**An equivalent radius for spherical nuclear charge models: uniform sphere, Gaussian and Fermi**

A one-electron level with j = 1/2 depends on how the nuclear charge is spread out. This tutorial replaces a given charge shape by a uniform sphere that produces the same level shift. The radius R of that sphere follows from two moments of the charge density:

R² = (5/3)⟨r²⟩ [1 − (3/4)(Zα)² D], D = (3/25)⟨r⁴⟩/⟨r²⟩² − 1/7.

The derivation first gives a more general rule of the same order in Zα, and then reduces it to this moment formula.

**1. Premises and conventions**

Units are chosen so that ħ and the speed of light are 1. Z is the nuclear charge number, α the fine-structure constant, m the electron mass, E the electron energy including its rest energy, and ζ = Zα < 1. Angle brackets are averages over the nuclear charge density, normalised to one.

(a) The nucleus is a static, spherically symmetric charge. The electron's potential energy is V(r) = −ζ v(r), where v is the potential of a unit charge with the same shape. Outside the charge, v = 1/r.

(b) A radius r₀ encloses the charge. For r ≤ r₀ the energies E + m and E − m are dropped against −V. If the density has a tail, the charge beyond r₀ is dropped too.

(c) The correction to R² is kept to relative order ζ².

(d) The charge shape is treated to first order in its departure from a uniform sphere with the same ⟨r²⟩.

(e) A weight function, found in section 5, is replaced by its lowest power of r.

Premises (a) to (c) give the general rule. Premises (d) and (e) are added for the moment formula.

**2. One equation for both j = 1/2 series**

With radial functions G (large component) and F (small component), the radial Dirac equations are

G′ = −κG/r + (E + m − V)F,
F′ = κF/r − (E − m − V)G.

The states s1/2 have κ = −1, and p1/2 have κ = +1. Under premise (b), both brackets become ζv. For κ = −1 define y = −F/G. Then

y′ = −F′/G + FG′/G²
= (F/r + ζvG)/G + F(G/r + ζvF)/G²
= −2y/r + ζv(1 + y²).

For κ = +1 define y = G/F. The same differentiation gives the same equation. In both cases the regular solution starts from y(0) = 0.

Outside r₀, all charge models considered here have the same potential. The bound-state energies are therefore fixed by the ratio of F to G at r₀. Two models with the same y(r₀) have the same energies and hence the same size shift. This is the matching condition.

**3. Solving for the ratio in powers of ζ**

Insert y = ζp + ζ³q + … and collect equal powers of ζ:

(r²p)′ = r²v,
(r²q)′ = r²v p².

Integrating from the origin gives

r²p(r) = ∫₀^r s²v(s) ds,
r²q(r) = ∫₀^r s²v(s)p(s)² ds.

The first integral can be evaluated shell by shell. A thin unit-charge shell of radius b has v = 1/b inside and v = 1/r outside. Hence

∫₀^r₀ s²v ds = b²/3 + (r₀² − b²)/2 = r₀²/2 − b²/6.

A spherical charge is a weighted sum of shells, so averaging over b gives

r₀²p(r₀) = r₀²/2 − ⟨r²⟩/6.

Write J = ∫₀^r₀ s²v p² ds. Then, through order ζ³,

r₀²y(r₀) = ζ [r₀²/2 − ⟨r²⟩/6 + ζ²J].

**4. The general rule at order ζ²**

Let M be the charge model and S a uniform sphere of radius R. For the sphere, ⟨r²⟩ = 3R²/5. Equal values of y(r₀) require

−R²/10 + ζ²J_S(R) = −⟨r²⟩/6 + ζ²J_M.

At lowest order this gives the reference radius R₀, with

R₀² = (5/3)⟨r²⟩.

Since R² − R₀² is itself of order ζ², replacing J_S(R) by J_S(R₀) changes R² only at order ζ⁴. Therefore

R² = R₀² − 10ζ²(J_M − J_S),

J_M − J_S = ∫₀^∞ s²(v_M p_M² − v_S p_S²) ds,

where S now has radius R₀. The upper limit can be extended to infinity because outside the charge both models have v = 1/r and, having the same ⟨r²⟩, the same p. The rule can be written as

R² = R₀²(1 − Kζ²), K = 10(J_M − J_S)/R₀².

The dimensionless number K depends on the shape of the charge and not on its overall scale.

**5. Reduction to a moment**

Now use premise (d). Put v_M = v_S + δv and p_M = p_S + δp, and keep first-order terms. From here on, v and p without an index belong to the sphere of radius R₀:

J_M − J_S = ∫₀^r₀ s²(p²δv + 2vp δp) ds,
s²δp(s) = ∫₀^s u²δv(u) du.

Interchange the order of integration in the second term:

J_M − J_S = ∫₀^r₀ u²δv(u) [p(u)² + 2∫_u^r₀ vp ds] du.

Split the inner integral into ∫₀^r₀ minus ∫₀^u. The first part is a constant. It multiplies ∫₀^r₀ u²δv du, which vanishes because M and S have the same ⟨r²⟩. Thus

J_M − J_S = −∫₀^r₀ u²δv(u)W(u) du,
W(u) = 2∫₀^u vp ds − p(u)².

Inside the sphere, with x = r/R₀, Gauss's law gives

v = (3 − x²)/(2R₀).

The integral of section 3 then gives

p = x/2 − x³/10.

The two parts of W are

2∫vp ds = 3x²/4 − x⁴/5 + x⁶/60,
p² = x²/4 − x⁴/10 + x⁶/100.

Their difference is

W = x²/2 − x⁴/10 + x⁶/150.

Premise (e) keeps W = x²/2 = r²/(2R₀²) and uses it at all radii where δv differs from zero. The required integral is again found from a thin shell:

∫₀^r₀ s⁴v ds = b⁴/5 + (r₀⁴ − b⁴)/4 = r₀⁴/4 − b⁴/20.

A uniform sphere has ⟨r⁴⟩ = 3R₀⁴/7. It follows that

∫₀^r₀ u⁴δv du = −(⟨r⁴⟩ − 3R₀⁴/7)/20,

J_M − J_S = (⟨r⁴⟩ − 3R₀⁴/7)/(40R₀²).

Insert this into the general rule:

R² = R₀² [1 − (ζ²/4)(⟨r⁴⟩/R₀⁴ − 3/7)].

Finally, R₀⁴ = (25/9)⟨r²⟩², so ⟨r⁴⟩/R₀⁴ = (9/25)⟨r⁴⟩/⟨r²⟩². Taking out a factor of 3 yields

**R² = (5/3)⟨r²⟩ {1 − (3/4)(Zα)² [(3/25)⟨r⁴⟩/⟨r²⟩² − 1/7]}.**

In the notation of section 4, the moment formula sets K = (3/4)D.

**6. Sphere and Gaussian**

For the uniform sphere, ⟨r⁴⟩/⟨r²⟩² = (3/7)/(9/25) = 25/21. Hence D = 1/7 − 1/7 = 0, and the formula returns the sphere's own radius.

For a Gaussian density proportional to exp(−r²/g²), the moments are ⟨r²⟩ = 3g²/2 and ⟨r⁴⟩ = 15g⁴/4. Their ratio is ⟨r⁴⟩/⟨r²⟩² = 5/3, so

D = 1/5 − 1/7 = 2/35.

The moment formula therefore uses K = 0.0429. The integral of section 4, evaluated without premises (d) and (e), gives K = 0.0339. The difference between these two values is the combined effect of those premises for the Gaussian.

**7. Moments of the Fermi model**

The Fermi density is proportional to

f(r) = 1/[1 + exp((r − c)/a)].

Here c is a radius parameter and a sets the surface thickness. The moments need the integrals

I_n = ∫₀^∞ rⁿf dr.

Integrate by parts and put r = c + at:

I_n = [1/(n + 1)] ∫ (c + at)ⁿ⁺¹ h(t) dt,
h(t) = eᵗ/(1 + eᵗ)².

The lower limit is t = −c/a. Extending it to −∞ drops terms that carry a factor exp(−c/a). This is the Sommerfeld expansion. Since h is even, the odd powers of t vanish. The even moments of h of order 0, 2, 4 and 6 are

1, π²/3, 7π⁴/15, 31π⁶/21.

With ε = π²a²/c², the binomial expansion gives

I₂ = (c³/3)(1 + ε),
I₄ = (c⁵/5)(1 + 10ε/3 + 7ε²/3),
I₆ = (c⁷/7)(1 + 7ε + 49ε²/3 + 31ε³/3).

The last two brackets contain the factor 1 + ε:

1 + 10ε/3 + 7ε²/3 = (1 + ε)(1 + 7ε/3),
1 + 7ε + 49ε²/3 + 31ε³/3 = (1 + ε)(1 + 6ε + 31ε²/3).

Division by I₂ therefore leaves polynomials:

⟨r²⟩ = I₄/I₂ = (3/5)c² + (7/5)π²a²,
⟨r⁴⟩ = I₆/I₂ = (3/7)c⁴ + (18/7)π²a²c² + (31/7)π⁴a⁴.

Substitution into D gives

D = 4ε(3 + 11ε)/[63(1 + 7ε/3)²].

This is positive for a > 0. In the moment formula, a diffuse surface at fixed ⟨r²⟩ therefore makes the equivalent sphere smaller.

**8. From radius to 1s shift**

Just outside the charge, premise (b) leaves v = 1/r. For κ = −1 the radial equations then have two power solutions, and

G = A r^γ + B r^(−γ), γ = √(1 − ζ²).

Their ratios y are (1 − γ)/ζ for the first term and (1 + γ)/ζ for the second. Both satisfy ζ(1 + y²) = 2y, as a constant ratio must.

For a uniform sphere, Rv depends on r/R alone. The ratio y at the surface is therefore independent of R. Matching there requires B/A to be proportional to R^(2γ).

For the solution that decays at large r, B/A is a function of E. It has a simple zero at the point-nucleus level. To first order in B/A, the size shift is thus proportional to B/A, and

ΔE ∝ R^(2γ).

At equal ⟨r²⟩, the ratio of the shift for the Fermi model to the shift for the uniform sphere is

ΔE_Fermi/ΔE_sphere = (R/R₀)^(2γ).

**9. Illustration: ²⁰⁸Pb⁸¹⁺ 1s, Fermi versus sphere**

The ion has Z = 82 and one electron. The Fermi parameters are assumed to be c = 6.6 fm and a = 0.55 fm. The results below therefore belong to this model nucleus.

The coupling is ζ = Zα = 0.5984, so ζ² = 0.3581 and γ = 0.8012. The surface parameter is ε = 0.06854. The moments give

√⟨r²⟩ = 5.5060 fm,
⟨r⁴⟩/⟨r²⟩² = 1.2917,
D = 0.01214.

A uniform sphere with the same ⟨r²⟩ has R₀ = 7.1082 fm. The moment formula gives the equivalent radius

R = R₀ √[1 − (3/4)ζ²D] = 7.0966 fm.

Inserted in the power law of section 8, this radius makes the 1s size shift of the Fermi model smaller than that of the equal-⟨r²⟩ sphere by 0.261 %.

The general rule of section 4 shows what premises (d) and (e) contribute:

| Quantity | Moment formula | General rule at order ζ² |
|---|---|---|
| K | 0.00911 | 0.00713 |
| R in fm | 7.0966 | 7.0991 |
| Reduction of 1s shift in % | 0.261 | 0.204 |

Both columns make the equivalent sphere smaller than R₀. For these parameters, the moment formula gives the larger reduction.

The Fermi parameter a is varied in the plot, with c = 6.6 fm and Z = 82 held fixed, and the Fermi model is compared at each a with the sphere of the same ⟨r²⟩. The reduction given by the moment formula starts from zero at a sharp surface and grows as the surface becomes more diffuse. The single point is the general rule for the model nucleus with a = 0.55 fm, and it lies below the curve.

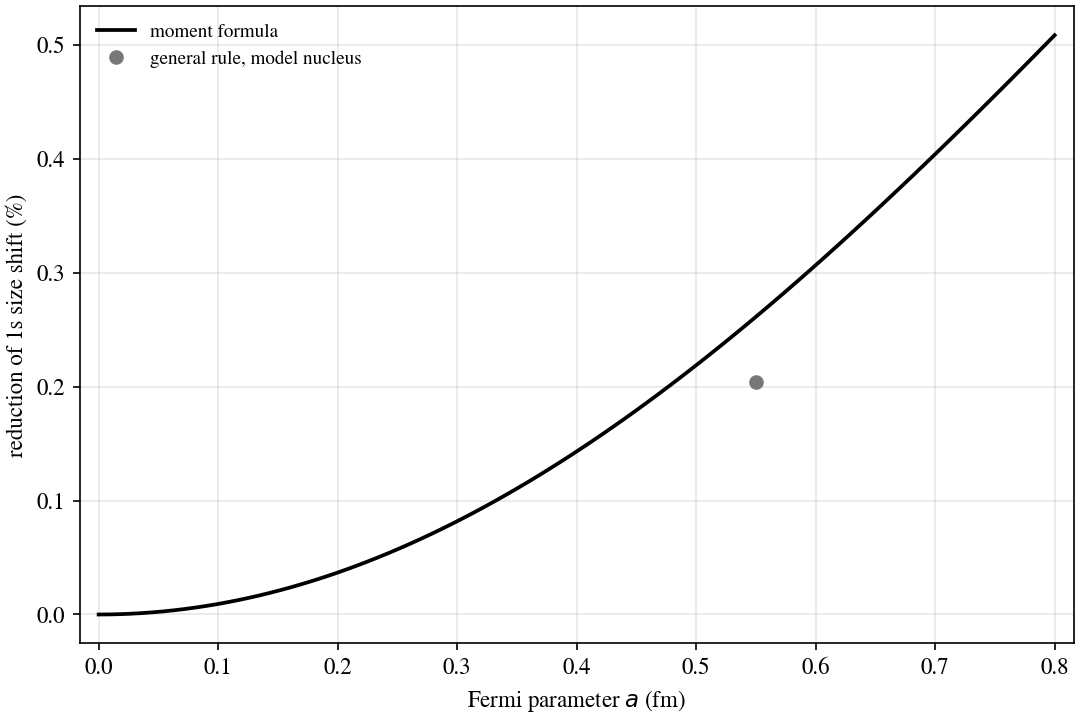

